Suppose you must reproduce the restricted Hartree–Fock energy of a neon atom from a program that uses the full Cartesian cc-pVTZ basis, 35 functions in all. An error of 0.07 millihartree is acceptable. You have three smaller bases to choose from: the 13 s and p functions plus whatever lowers the energy in the two d shells, in the f shell, or in both. Which is the smallest that will do?

Start with the grey points. Pure d and f shells (5d, 7f) enlarge the basis but leave the energy where it was: in this closed-shell atom, symmetry keeps them out of the occupied s and p orbitals. A Cartesian d shell has a sixth member, $(x^2+y^2+z^2)e^{-\alpha r^2}=r^2e^{-\alpha r^2}$, where $\alpha$ is the shell's exponent. It is spherical, so it is really an s function. The whole gain of the red squares therefore comes from two functions, one per d shell.

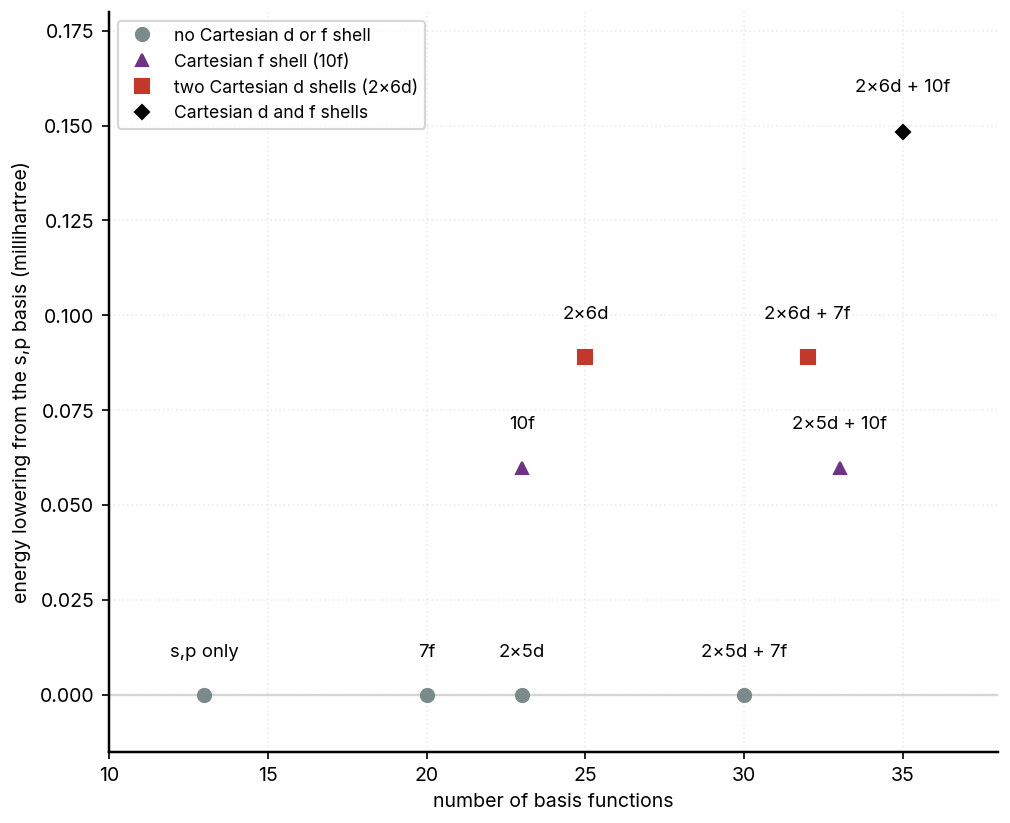

Keep those two and drop the ten pure d functions. The basis now has $13+2=15$ functions, a size at which nothing is plotted, yet its energy lowering is that of the red squares. Its error relative to the target is the vertical distance from a red square up to the black diamond. With each height read to about ±0.002 millihartree,

$$
\delta=(0.148\pm0.002)-(0.089\pm0.002)=0.059\pm0.004\ \text{millihartree},
$$

where the reading errors are added as the worst case. Even the upper end, 0.063, is within the tolerance.

The second basis keeps only what is useful in the Cartesian f shell: three hidden p functions, $x$, $y$ and $z$ times $r^2e^{-\alpha r^2}$, making 16 functions. Measure its error from a purple triangle to the diamond. It breaks the limit, and by more than the reading error.

So choose the 15-function basis, the smallest of the three. If the tolerance were 0.03 millihartree, only the third would pass: it has both sets, $13+2+3=18$ functions, and reaches the diamond itself. For a molecule or a correlated calculation, put the pure d and f functions back: there they do lower the energy.